# Hysteresis energy of a solder joint loaded through an elastic assembly

A temperature cycle imposes a displacement on a solder joint through the elastic carrier and board. The five problems below find the energy the joint dissipates per cycle, and how that energy depends on the yield stress of the solder and the stiffness of the assembly.

**Conventions and premises.** The joint has height $h$ and area $A$ and carries a uniform shear stress $\tau$, counted with its sign. Its engineering shear strain is $\gamma=\tau/G+\gamma_p$, with shear modulus $G$ and plastic strain $\gamma_p$. The solder is elastic-perfectly plastic with shear yield stress $y>0$:

- $|\tau|\le y$ at all times;
- $\gamma_p$ can increase when $\tau=+y$, can decrease when $\tau=-y$, and is constant when $|\tau|<y$.

$G$ and $y$ do not depend on temperature or rate, and there is no creep. A *range* is a peak-to-peak value. The energy $W$ is counted per cycle and per unit joint volume, so its unit is J/m³, which equals Pa.

## Problem 1: One stiffness for joint and assembly

The carrier and board act on the joint as a linear spring of stiffness $k_a$ (force per displacement) in series with it. A displacement $u$ is imposed on the whole chain. Relate the total strain $\Gamma=u/h$ to the stress.

**Solution.** The same force $F=\tau A$ passes through joint and spring, and their displacements add:

$$u=h\gamma+\frac{\tau A}{k_a}.$$

Divide by $h$ and insert $\gamma=\tau/G+\gamma_p$:

$$\Gamma=\frac{\tau}{K}+\gamma_p,\qquad \frac1K=\frac1G+\frac{A}{h\,k_a}.$$

The series stiffness $K$ is a stress per unit total strain, and it includes the elasticity of the joint itself. Since both terms of $1/K$ are positive, $K<G$. For a rigid assembly, $k_a\to\infty$, the stiffness tends to $K=G$.

## Problem 2: The plastic strain range

The total strain $\Gamma$ rises and falls repeatedly over a range $D$. When does the joint yield in every cycle, and what is its plastic strain range?

**Solution.** Start at the lower end of the range with any permitted stress $\tau_0\ge -y$. A purely elastic rise would end at $\tau_0+KD$.

*Case $D>2y/K$.* Here $\tau_0+KD\ge -y+KD>y$, which is not permitted. The joint therefore reaches $+y$ during the rise and flows until the rise ends. On the way down, the stress first changes from $+y$ to $-y$. This elastic change of $2y$ uses up a total strain of $2y/K$. The rest of the range is plastic flow at $-y$:

$$\Delta\gamma_p=D-\frac{2y}{K}.$$

The next rise repeats these steps with opposite sign, so the loop is closed from then on.

*Case $D\le 2y/K$.* The first rise may cause some flow and end at $+y$. The following fall ends at $y-KD\ge -y$, so it causes no reverse flow. If the first rise causes no flow, the fall retraces it. In both events the later cycles are elastic and $\Delta\gamma_p=0$.

## Problem 3: The area of the loop

Find the work done on the chain in one closed cycle with $D>2y/K$, and show where it is dissipated.

**Solution.** The work per unit joint volume is $W=\oint\tau\,d\Gamma$, because $F\,du/(Ah)=\tau\,d\Gamma$. With Problem 1,

$$W=\oint\frac{\tau\,d\tau}{K}+\oint\tau\,d\gamma_p .$$

The first integral vanishes, since $\tfrac12\tau^2/K$ returns to its starting value. The second has two contributions: $(+y)(+\Delta\gamma_p)$ from forward flow and $(-y)(-\Delta\gamma_p)$ from reverse flow. Hence

$$\boxed{W=2y\left(D-\frac{2y}{K}\right)\quad\text{for } D>\frac{2y}{K}},\qquad W=0\ \text{ otherwise.}$$

The spring stores energy and gives it back, so all of $W$ is plastic work in the solder. The assembly nevertheless affects $W$, because its elastic deformation takes up part of $D$.

## Problem 4: The largest possible dissipation

Hold $D$ and $K$ fixed and vary $y$. What is the largest $W$? What happens if $K$ changes instead?

**Solution.** Completing the square gives

$$W=\frac{KD^2}{4}-\frac{4}{K}\left(y-\frac{KD}{4}\right)^2 .$$

The squared term cannot be negative, so

$$\boxed{W\le\frac{KD^2}{4},\quad\text{with equality at } y=\frac{KD}{4}}.$$

At the maximum the elastic part is $2y/K=D/2$: half the range is elastic and half is plastic. The yield stress thus has three regimes:

| Yield stress | Effect of a small increase in $y$ |
|---|---|
| $0<y<KD/4$ | $W$ rises |
| $KD/4<y<KD/2$ | $W$ falls |
| $y>KD/2$ | $W$ stays at zero |

In the first regime the gain in stress outweighs the loss of plastic strain. In the second the loss outweighs the gain.

At fixed $y$ and $D$, in the yielding range,

$$\frac{\partial W}{\partial K}=\frac{4y^2}{K^2}>0 .$$

A stiffer assembly therefore increases the dissipation.

## Problem 5: Leadless ceramic carrier on a stiff board

A corner joint of a leadless ceramic carrier lies 5 mm from the carrier's centre, which is the neutral point. The joint has height 0.1 mm and area 0.5 mm². Carrier and board are each at uniform temperature and cycle together over a range of 100 K.

The model uses these assumed parameters:

- difference in thermal expansion coefficient $\Delta\alpha$: 10⁻⁵ K⁻¹;
- solder shear modulus $G$: 10 GPa;
- assembly stiffness $k_a$ with the stiff board: 4 × 10⁷ N/m;
- assembly stiffness with a compliant board, for comparison: 5 × 10⁶ N/m;
- shear yield stress of solder 1: 20 MPa;
- shear yield stress of solder 2: 30 MPa.

Both solders have the same $G$, and the corner joint is loaded through its own spring, independently of the other joints. Find $W$ for solder 1 on the stiff board. Then decide whether changing to solder 2 lowers the dissipation.

**Solution.**

*Imposed range.* The free expansion mismatch at distance $L$ from the neutral point is $\Delta\alpha\,L\,\Delta T$. Divided by the joint height, it gives

$$D=\frac{\Delta\alpha\,L\,\Delta T}{h},$$

which is 0.0500.

*Series stiffness.* Problem 1 gives $K$ = 4.44 GPa for the stiff board and 0.909 GPa for the compliant one.

*Dissipation on the stiff board.* For solder 1 the elastic part of the range is $2y/K$ = 0.00900. This is less than $D$, so the joint yields in every cycle, with a plastic strain range of 0.0410. The boxed formula of Problem 3 gives

$W$ = 1.64 MJ/m³.

Multiplied by the joint volume $Ah$, this is 8.20 × 10⁻⁵ J per cycle. A perfectly rigid assembly, $K=G$, would give 1.84 MJ/m³.

*Change of solder.* The yield stress of greatest dissipation, $KD/4$, is 55.6 MPa on the stiff board and 11.4 MPa on the compliant one. The results for the four combinations are:

| Board | Solder | Elastic part $2y/K$ | $W$ in MJ/m³ |
|---|---|---|---|
| stiff | 1 | 0.00900 | 1.64 |
| stiff | 2 | 0.0135 | 2.19 |
| compliant | 1 | 0.0440 | 0.240 |
| compliant | 2 | 0.0660 | 0 |

On the stiff board both yield stresses lie below $KD/4$. Solder 2 therefore dissipates more than solder 1, by a factor of 1.34. On the compliant board solder 1 already lies above $KD/4$, and for solder 2 the elastic part $2y/K$ exceeds $D$. The imposed range is then taken up elastically, and the steady dissipation is zero.

The change from solder 1 to solder 2 is a step to the right in the plot of $W$ against $y$, drawn for both boards at the fixed range $D$ = 0.0500. Between the two marked yield stresses, the curve of the stiff board is still rising towards its maximum, while that of the compliant board falls to zero.

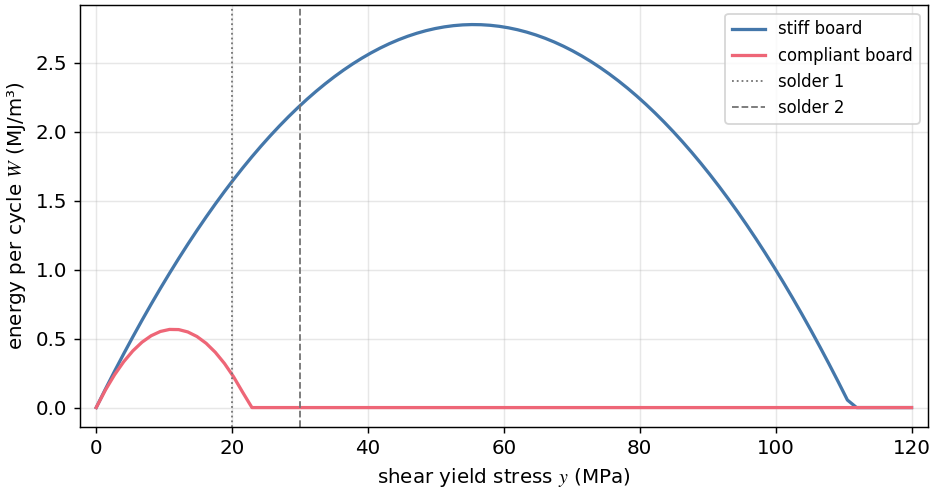

In this model, the stronger solder lowers the hysteresis energy on the compliant board and raises it on the stiff board.  For the stiff board, the bound $KD^2/4$ is 2.78 MJ/m³, and no choice of yield stress at this $D$ and $K$ can exceed it.